Boron tail in silicon: D is the e-fold length, not the decade length

SETUP AND CONVENTIONS

I treat a model silicon film that is doped with boron during epitaxy. At some moment I close the boron source and let the growth go on. I count the height z from the position of the growth surface at that moment, positive along the growth direction, so z is also the thickness of undoped spacer grown since the closure.

C(z) is the number of boron atoms per volume built into the crystal at height z. It counts atoms, whatever their electrical state. nₛ(z) is the number of boron atoms per area that sit on the growth surface when the spacer has thickness z, and n₀ = nₛ(0). I write ln for the natural logarithm and log₁₀ for the decimal one.

My premises are these:

(a) The crystal takes up boron in proportion to what lies on the surface: C = nₛ/D, with a constant segregation length D.
(b) After the closure no new boron reaches the surface.
(c) No boron desorbs.
(d) Boron that has been built in stays at its height.
(e) Before the closure the doping had reached a steady plateau C₀, so the tail starts from C(0) = C₀.

For the numbers I take an assumed segregation length D = 3 nm, a plateau C₀ = 2 × 10¹⁹ cm⁻³ and a growth rate v = 0.1 nm/s. The spacer has to be thick enough for the boron concentration to come down to C₁ = 10¹⁶ cm⁻³. I want that thickness. Since D is assumed, every thickness below belongs to this model.

Premises (a) and (e) give the boron on the surface at the closure:

n₀ = C₀ D = 6.00 × 10¹² cm⁻².

WRONG ATTEMPT (the answer of this section is wrong)

I keep this attempt because its lines look harmless one by one. The error enters at line W2, and W3 and W4 inherit it.

W1. At the closure the concentration is C(0) = n₀/D.

W2. D is the length that sets the tail. On a logarithmic concentration axis the tail is a straight line, so I let it drop by one decade in each length D:

C(z) = (n₀/D) · 10^(−z/D)   [WRONG]

W3. The concentration has to fall from C₀ to C₁, which is log₁₀(C₀/C₁) = 3.30 decades. With one decade per D the spacer is

z_wrong = D log₁₀(C₀/C₁) = 9.90 nm   [WRONG]

W4. At the growth rate v this takes 99.0 s   [WRONG]

The wrong answer is therefore a spacer of 9.90 nm.

THE SYMPTOM: BORON ATOMS ARE MISSING

I count the atoms. At the closure there are n₀ boron atoms per area on the surface. By (b) none are added, and by (c) none leave into the gas. As the spacer grows without end and C falls to zero, premise (a) makes nₛ = C D fall to zero too. All n₀ atoms must then lie in the tail, and the area under C(z) must be n₀.

The profile of W2 has the area

∫₀^∞ (n₀/D) · 10^(−z/D) dz = n₀/ln 10.

That is 2.61 × 10¹² cm⁻², against the 6.00 × 10¹² cm⁻² that I started with. A share of 56.6 % of the boron has vanished. The share does not depend on D, on n₀ or on the growth rate, so no change of these inputs can cure it.

I can also ask where the missing atoms would have to be. If I trust the profile of W2 up to a height z and leave the unburied atoms on the surface, the surface holds

n₀ − ∫₀^z (n₀/D) · 10^(−z′/D) dz′ = n₀ [1 − (1 − 10^(−z/D))/ln 10].

For large z this tends to n₀(1 − 1/ln 10), which is not zero. The surface would keep more than half of its boron for ever while the crystal below it took up less and less. At z = z_wrong this count leaves 3.40 × 10¹² cm⁻² on the surface above a crystal that takes up C₁. The ratio of the two is 3400 nm. By premise (a) that same ratio is D, which is 3 nm. The wrong profile thus contradicts the premise from which W1 was taken.

THE FAULTY LINE

The faulty line is W2. Premise (a) introduces D as a ratio, D = nₛ/C. It says nothing about decades. The rate at which the tail falls has to follow from the atom balance, and in W2 I put it in by hand.

The slope shows the fault at a single point. By the balance, a thin layer dz removes C dz atoms per area from the surface. Just after the closure the relative loss of nₛ per grown thickness is therefore C(0)/n₀ = 1/D. Since C is proportional to nₛ, C must have the same relative loss. The profile of W2 has

−(1/C) dC/dz = (ln 10)/D,

which is too steep by the factor ln 10 = 2.303.

A REPAIR THAT DOES NOT WORK

Once I have seen the missing atoms, I am tempted to multiply the wrong profile by ln 10:

C(z) = (n₀ ln 10/D) · 10^(−z/D)   [WRONG for segregation length D]

Its area is n₀, so the count of atoms is satisfied. Its starting value is not: at z = 0 it gives C₀ ln 10 = 4.61 × 10¹⁹ cm⁻³, where premise (e) demands 2 × 10¹⁹ cm⁻³.

Rewriting the power of ten as an exponential shows what I have made. With D′ = D/ln 10 the expression is (n₀/D′) exp(−z/D′). It is a correct tail for another model, one whose segregation length is D′ = 1.30 nm. I therefore need two tests together: the area must be n₀, and the starting value must be n₀/D.

MENDED DERIVATION

Step 1. While the spacer grows from z to z + dz, the crystal takes up C dz boron atoms per area. By (b) and (c) this is the sole change of the surface density:

dnₛ = −C dz.

Step 2. I insert premise (a):

dnₛ/dz = −nₛ/D.

Step 3. I separate the variables and integrate from the closure to the height z, with D constant:

∫ dnₛ/nₛ = −∫₀^z dz′/D, hence ln(nₛ/n₀) = −z/D.

The integral of 1/nₛ is the natural logarithm. This is the place where the base e enters.

Step 4. I solve for the surface density and use (a) once more:

nₛ(z) = n₀ exp(−z/D)

C(z) = (n₀/D) exp(−z/D)

By (d) this is also the profile that remains in the finished film. After a thickness D the concentration is down to 1/e of its starting value, so D is the e-fold length.

Step 5. The decade length λ is the thickness over which C falls to one tenth. From exp(−λ/D) = 1/10 I get

λ = D ln 10 = 2.303 D.

For the assumed D this is 6.91 nm per decade.

Step 6. The spacer thickness follows from C(z) = C₁:

z_right = D ln(C₀/C₁) = λ log₁₀(C₀/C₁) = 22.8 nm.

The second form keeps the decade counting of W3, with the decade length in the place of D.

The growth rate has dropped out of the profile. In time the balance reads dnₛ/dt = −v nₛ/D, and dz = v dt turns it into Step 2. The rate enters when I convert thickness into time: the spacer takes z_right/v = 228 s.

CHECKS ON THE MENDED RESULT

Atoms at every height. The buried part is ∫₀^z C dz′ = n₀[1 − exp(−z/D)], and the surface holds n₀ exp(−z/D). The sum is n₀ for every z. For z → ∞ the surface is empty and the tail holds all n₀ atoms.

Mean height. The average height at which the atoms of the tail come to rest is

(1/n₀) ∫₀^∞ z C(z) dz = D.

So D has a second reading: it is the mean distance by which an atom on the surface at the closure is still carried along. The profile of W2, averaged over the atoms it does contain, gives D/ln 10 instead.

Counting in slices. I can reach the exponential without solving a differential equation. I cut a spacer of thickness z into N equal slices and let each slice take up boron according to the surface density at its start. One slice removes the fraction z/(N D) of the surface boron, so after N slices the fraction

[1 − z/(N D)]^N

is left. For z = D this gives:

N = 10: 0.3487
N = 100: 0.3660
N = 1000: 0.3677
N → ∞: 1/e = 0.3679

The reading of W2 would require one tenth here. The slices use nothing beyond premises (a) to (c), and they lead to 1/e.

The leading edge. The doped layer itself gives another count. I open the source on a boron-free surface and let it supply C₀ atoms per volume of grown film, again without desorption. With x for the thickness grown since the opening, the balance is

dnₛ/dx = C₀ − nₛ/D, with nₛ = 0 at x = 0,

and its solution is nₛ = C₀ D [1 − exp(−x/D)]. The crystal takes up C = C₀[1 − exp(−x/D)], which lies below the plateau near the start.

If I close the source after a thickness W, the layer has received C₀ W atoms per area and contains fewer. The deficit is C₀ D [1 − exp(−W/D)], and this is the surface density at the closure. The mended tail returns these atoms in full, so layer and tail together hold C₀ W. With the profile of W2 the tail would return the fraction 1/ln 10 of them. For W/D → ∞ the surface density at the closure tends to C₀ D, which is the n₀ used above and the content of premise (e).

SIZE OF THE ERROR IN THE BORON TAIL

Thickness. The two answers differ by the factor ln 10:

z_wrong = 9.90 nm
z_right = 22.8 nm

The wrong spacer is too thin by 12.9 nm, and its growth step is too short by 129 s.

Concentration. What counts for the next layer is the boron that is still being built in when the wrong spacer ends. I put z_wrong into the mended profile:

C(z_wrong) = C₀ exp(−z_wrong/D) = 7.37 × 10¹⁷ cm⁻³.

The target was 10¹⁶ cm⁻³, so the concentration is too high by the factor 73.7. In general this factor is

C(z_wrong)/C₁ = (C₀/C₁)^(1 − 1/ln 10).

It grows with the number of decades that the spacer has to bridge. The thickness is wrong by a fixed factor, whereas the concentration is wrong by a factor that depends on the task.

Height z runs along the horizontal axis of the plot, which shows the mended profile and the profile of W2 for D = 3 nm and C₀ = 2 × 10¹⁹ cm⁻³, with the target C₁ = 10¹⁶ cm⁻³ marked. Both profiles start at C₀, but at z_wrong, where the profile of W2 meets the target, the mended one is still well above it and comes down to C₁ only at z_right.

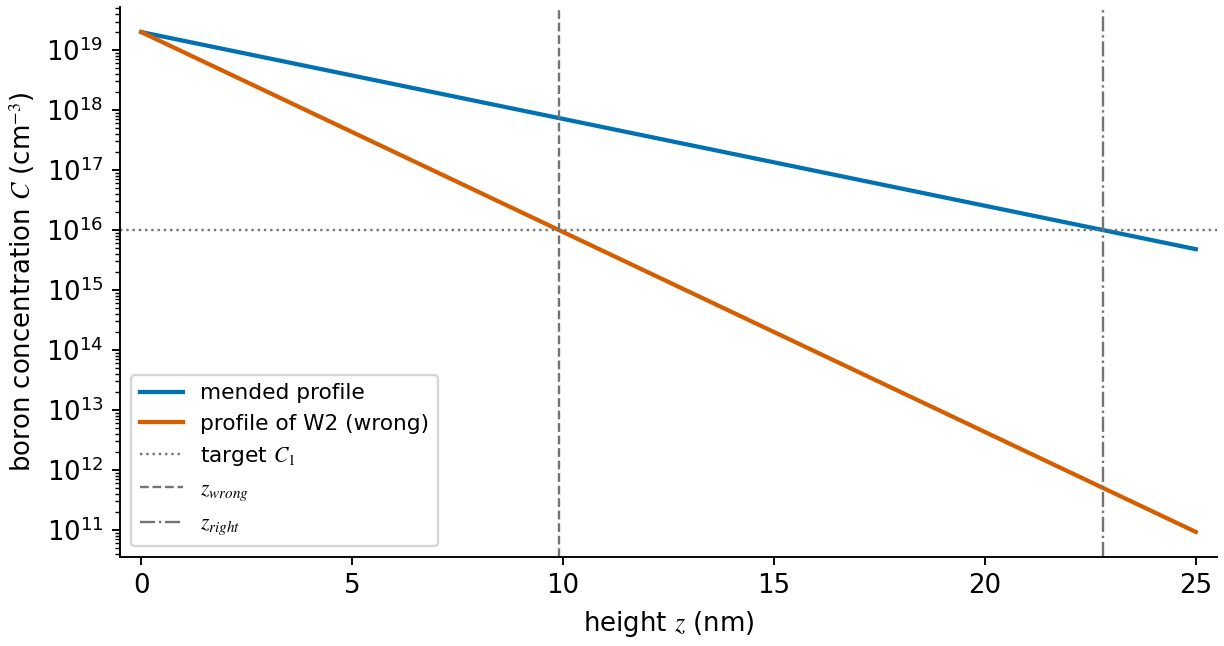

Boron carried on. At the end of the wrong spacer the surface still holds n₀ exp(−z_wrong/D) = 2.21 × 10¹¹ cm⁻². At the end of the right spacer it holds C₁ D = 3.00 × 10⁹ cm⁻². If growth continues under the same premises, these atoms go into the layer above.

Point by point along the tail, the mended profile and the profile of W2 compare as follows:

z = 3 nm: right 7.36 × 10¹⁸ cm⁻³, wrong 2.00 × 10¹⁸ cm⁻³, right/wrong 3.68
z = 6 nm: right 2.71 × 10¹⁸ cm⁻³, wrong 2.00 × 10¹⁷ cm⁻³, right/wrong 13.5
z = 9 nm: right 9.96 × 10¹⁷ cm⁻³, wrong 2.00 × 10¹⁶ cm⁻³, right/wrong 49.8
z = 12 nm: right 3.66 × 10¹⁷ cm⁻³, wrong 2.00 × 10¹⁵ cm⁻³, right/wrong 183

The ratio is (10/e)^(z/D). Each further length D multiplies the error by 10/e = 3.68.

THE SAME SLIP IN THE OTHER DIRECTION

The slip can also enter when I extract D from a profile. Suppose I read the decade length λ = 6.91 nm off the mended tail and write it down as D. Two results then go wrong, both upwards.

The surface density becomes C₀ λ = 1.38 × 10¹³ cm⁻² instead of C₀ D = 6.00 × 10¹² cm⁻². The spacer from Step 6 becomes λ ln(C₀/C₁) = 52.5 nm instead of 22.8 nm. Both are too large by the factor ln 10.

If I prefer to work in decades throughout, the consistent pair of formulas is

C(z) = C₀ · 10^(−z/λ), n₀ = C₀ λ/ln 10.

The factor ln 10 has moved from the exponent into the surface density. To find out which length I hold, I multiply it by the starting concentration C₀: the e-fold length D gives the area under the tail, and the decade length λ gives ln 10 times that area.